\section*{Worked problem: the emissivity range of opaque silicon under a growing oxide}

The emissivity of an oxidizing wafer follows from the interference of light in its oxide. This page derives the emissivity as a function of oxide thickness and converts its range into a temperature error of a pyrometer.

\subsection*{Problem}

A silicon wafer oxidizes at 1000~$^\circ$C. A pyrometer views it at normal incidence in a narrow band at the vacuum wavelength $\lambda = 950$~nm. The wafer is modelled with these data:
\begin{itemize}
\item refractive index of the gas: 1;
\item refractive index of the oxide: $n_1 = 1.45$ (assumed);
\item refractive index of the silicon: $n_s = 3.8$ (assumed);
\item absorption index of the silicon: $\kappa = 0.01$ (assumed);
\item wafer thickness: $L = 0.775$~mm.
\end{itemize}
The oxide does not absorb, its faces are smooth and parallel, and the wafer has a uniform temperature. The optical constants are held fixed throughout the problem. The detector receives only radiation emitted by the wafer.

\begin{enumerate}
\item[(a)] Find the emissivity $\varepsilon(d)$ for oxide thickness $d$, and its smallest and largest values.
\item[(b)] Find the thickness at the first maximum and the period in thickness.
\item[(c)] Find the emissivity at $d = 100$~nm.
\item[(d)] The pyrometer's emissivity setting is the value for bare silicon. What does it read at the first maximum if the wafer is at 1000~$^\circ$C?
\item[(e)] A controller instead holds the reading at 1000~$^\circ$C. How hot is the wafer at the first maximum?
\end{enumerate}

\subsection*{Solution}

\subsubsection*{Opacity and the role of $\kappa$}

Intensity in silicon decays as $e^{-4\pi\kappa z/\lambda}$. Over the wafer thickness the exponent is
\begin{equation}
\tau = \frac{4\pi\kappa L}{\lambda} = 103.
\end{equation}
We therefore set the transmitted fraction $e^{-\tau}$ to zero and omit any wave returning from the back face. Kirchhoff's law, applied at the same wavelength, direction and polarization, then gives
\begin{equation}
\varepsilon = 1 - R ,
\end{equation}
where $R$ is the reflectance of the front side. In calculating $R$ we first drop $\kappa$; the last section computes the resulting change.

\subsubsection*{(a) Emissivity and its range}

Let $z$ point into the wafer, with the oxide between $z=0$ and $z=d$. The time factor is $e^{-i\omega t}$, and $k_0 = 2\pi/\lambda$. For an incident wave of unit amplitude, the fields in the gas and the silicon are
\begin{equation}
E_{\mathrm{gas}} = e^{ik_0z} + r e^{-ik_0z},
\qquad
E_{\mathrm{Si}} = t e^{ik_0n_s(z-d)} .
\end{equation}
At normal incidence on nonmagnetic layers, $E$ and $dE/dz$ are continuous at each interface. The oxide field that matches the silicon field at $z=d$ is
\begin{equation}
E_{\mathrm{ox}} = t\left[\cos k_0n_1(z-d)
+ i\frac{n_s}{n_1}\sin k_0n_1(z-d)\right].
\end{equation}
Define the phase thickness $\delta = 2\pi n_1d/\lambda$. Matching $E$ and $(ik_0)^{-1}dE/dz$ at $z=0$ gives
\begin{align}
1+r &= t\left(\cos\delta - i\frac{n_s}{n_1}\sin\delta\right),\\
1-r &= t\left(n_s\cos\delta - i n_1\sin\delta\right).
\end{align}
Their sum fixes $t$:
\begin{equation}
2 = t\left[(1+n_s)\cos\delta
- i\left(n_1+\frac{n_s}{n_1}\right)\sin\delta\right].
\end{equation}
The real part of the product of $1+r$ and the complex conjugate of $1-r$ is $1-|r|^2$. On the right-hand side the same product has the real part $n_s|t|^2$. With $R=|r|^2$ we obtain
\begin{equation}
\varepsilon(d) = n_s|t|^2 =
\frac{4n_s}{(1+n_s)^2\cos^2\delta
+\left(n_1+n_s/n_1\right)^2\sin^2\delta} .
\end{equation}
To locate the extremes, write the denominator as
\begin{equation}
(1+n_s)^2 -
\frac{(n_1^2-1)(n_s^2-n_1^2)}{n_1^2}\sin^2\delta .
\end{equation}
Here $1<n_1<n_s$, so the factor multiplying $\sin^2\delta$ is positive. The denominator falls as $\sin^2\delta$ rises. The minimum thus lies at $\sin\delta=0$, which includes bare silicon:
\begin{equation}
\varepsilon_{\min} = \frac{4n_s}{(1+n_s)^2}
= \frac{4\times 3.8}{(1+3.8)^2}
= 0.660 .
\end{equation}
The maximum lies at $\sin^2\delta=1$:
\begin{equation}
\varepsilon_{\max} = \frac{4n_1^2n_s}{(n_1^2+n_s)^2}
= \frac{4\times 1.45^2\times 3.8}{(1.45^2+3.8)^2}
= 0.917 .
\end{equation}

\subsubsection*{(b) Thicknesses}

Growth starts at $\delta=0$ and first reaches the maximum at $\delta=\pi/2$:
\begin{equation}
d_{\max} = \frac{\lambda}{4n_1}
= \frac{950\ \mathrm{nm}}{4\times 1.45}
= 164\ \mathrm{nm}.
\end{equation}
The emissivity repeats when $\delta$ grows by $\pi$, so its period is
\begin{equation}
\Delta d = \frac{\lambda}{2n_1}
= 328\ \mathrm{nm}.
\end{equation}
After one full period the emissivity is again that of bare silicon.

The emissivity of the oxidized wafer is compared here with the constant value for bare silicon, as the oxide thickness $d$ varies at fixed $\lambda = 950$ nm, $n_1 = 1.45$ and $n_s = 3.8$. The curve rises from the bare-silicon line to its first maximum at $d_{\max}$ and returns to the line after each full period, without ever falling below it.

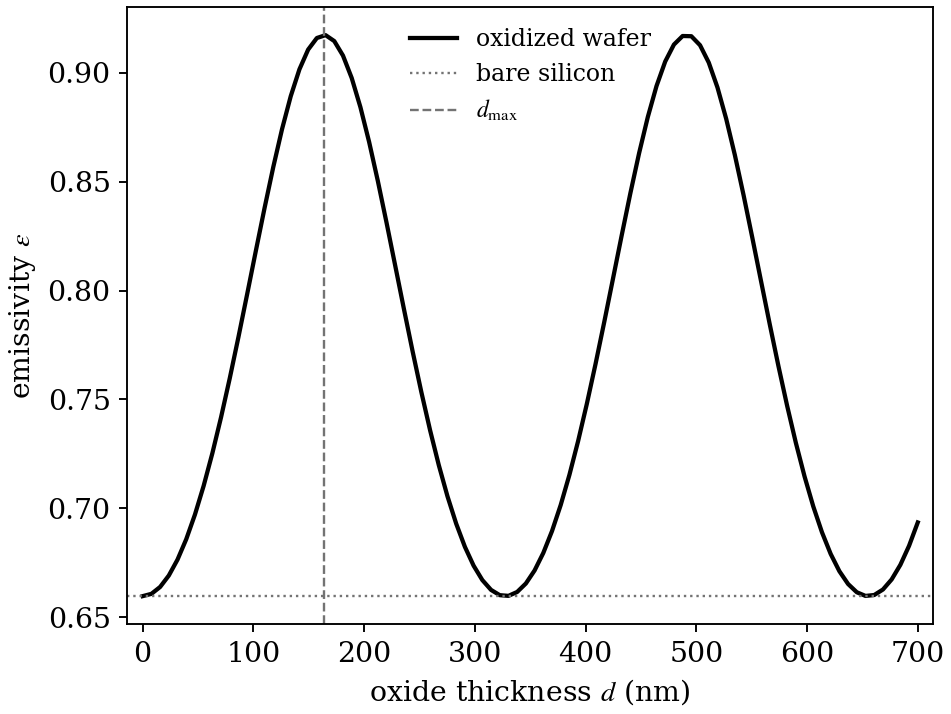

\subsubsection*{(c) An intermediate thickness}

At $d=100$~nm the phase thickness is
\begin{equation}
\delta = \frac{2\pi\times 1.45\times 100\ \mathrm{nm}}
{950\ \mathrm{nm}}
= 0.959\ \mathrm{rad}.
\end{equation}
Inserting it into $\varepsilon(d)$ gives $\varepsilon = 0.813$.

\subsubsection*{(d) Pyrometer reading at the first maximum}

The absolute temperature is
\begin{equation}
T = (1000+273.15)\ \mathrm{K} = 1273.15\ \mathrm{K}.
\end{equation}
By Planck's law, the spectral radiance at fixed $\lambda$ is proportional to $\varepsilon/(e^x-1)$, with
\begin{equation}
x = \frac{hc}{\lambda k_{\mathrm B}T} = 11.9.
\end{equation}
The pyrometer attributes the radiance to a surface of emissivity $\varepsilon_{\min}$ at an apparent temperature $T_a$. With $x_a=hc/(\lambda k_{\mathrm B}T_a)$, equal radiances require
\begin{equation}
\frac{\varepsilon_{\min}}{e^{x_a}-1}
= \frac{\varepsilon_{\max}}{e^x-1} .
\end{equation}
Solving for $x_a$ and then for the temperature gives
\begin{equation}
T_a = \frac{hc}{\lambda k_{\mathrm B}}
\left\{\ln\left[1+\frac{\varepsilon_{\min}}{\varepsilon_{\max}}
(e^x-1)\right]\right\}^{-1}
= 1309.4\ \mathrm{K}.
\end{equation}
The reading is 1036.3~$^\circ$C, which is 36.3~K above the wafer temperature.

\subsubsection*{(e) Wafer temperature under control}

Now $T$ is the reading held by the controller, and $T_w$ is the unknown wafer temperature. The emissivities exchange places in the radiance balance:
\begin{equation}
T_w = \frac{hc}{\lambda k_{\mathrm B}}
\left\{\ln\left[1+\frac{\varepsilon_{\max}}{\varepsilon_{\min}}
(e^x-1)\right]\right\}^{-1}
= 1238.8\ \mathrm{K}.
\end{equation}
The wafer is at 965.7~$^\circ$C. It is 34.3~K colder than the reading, because the brighter surface reaches the required radiance at a lower temperature.

\subsubsection*{Check: restoring the absorption index}

Replace $n_s$ in the field equations by $n_s+i\kappa$. Since the oxide does not absorb, the power entering the silicon is still $n_s|t|^2$ per unit incident power. At the two thicknesses used for the range,
\begin{align}
\varepsilon(0) &= \frac{4n_s}{(1+n_s)^2+\kappa^2},\\
\varepsilon(d_{\max}) &=
\frac{4n_1^2n_s}{(n_1^2+n_s)^2+\kappa^2}.
\end{align}
Dropping $\kappa$ raises these emissivities by the fractions $\kappa^2/(1+n_s)^2$ and $\kappa^2/(n_1^2+n_s)^2$. For the model wafer these are 4.34 and 2.87 parts per million. The transmitted fraction $e^{-\tau}$ is smaller than either. The same $\kappa$ therefore makes the wafer opaque while changing the two emissivities by only these fractions.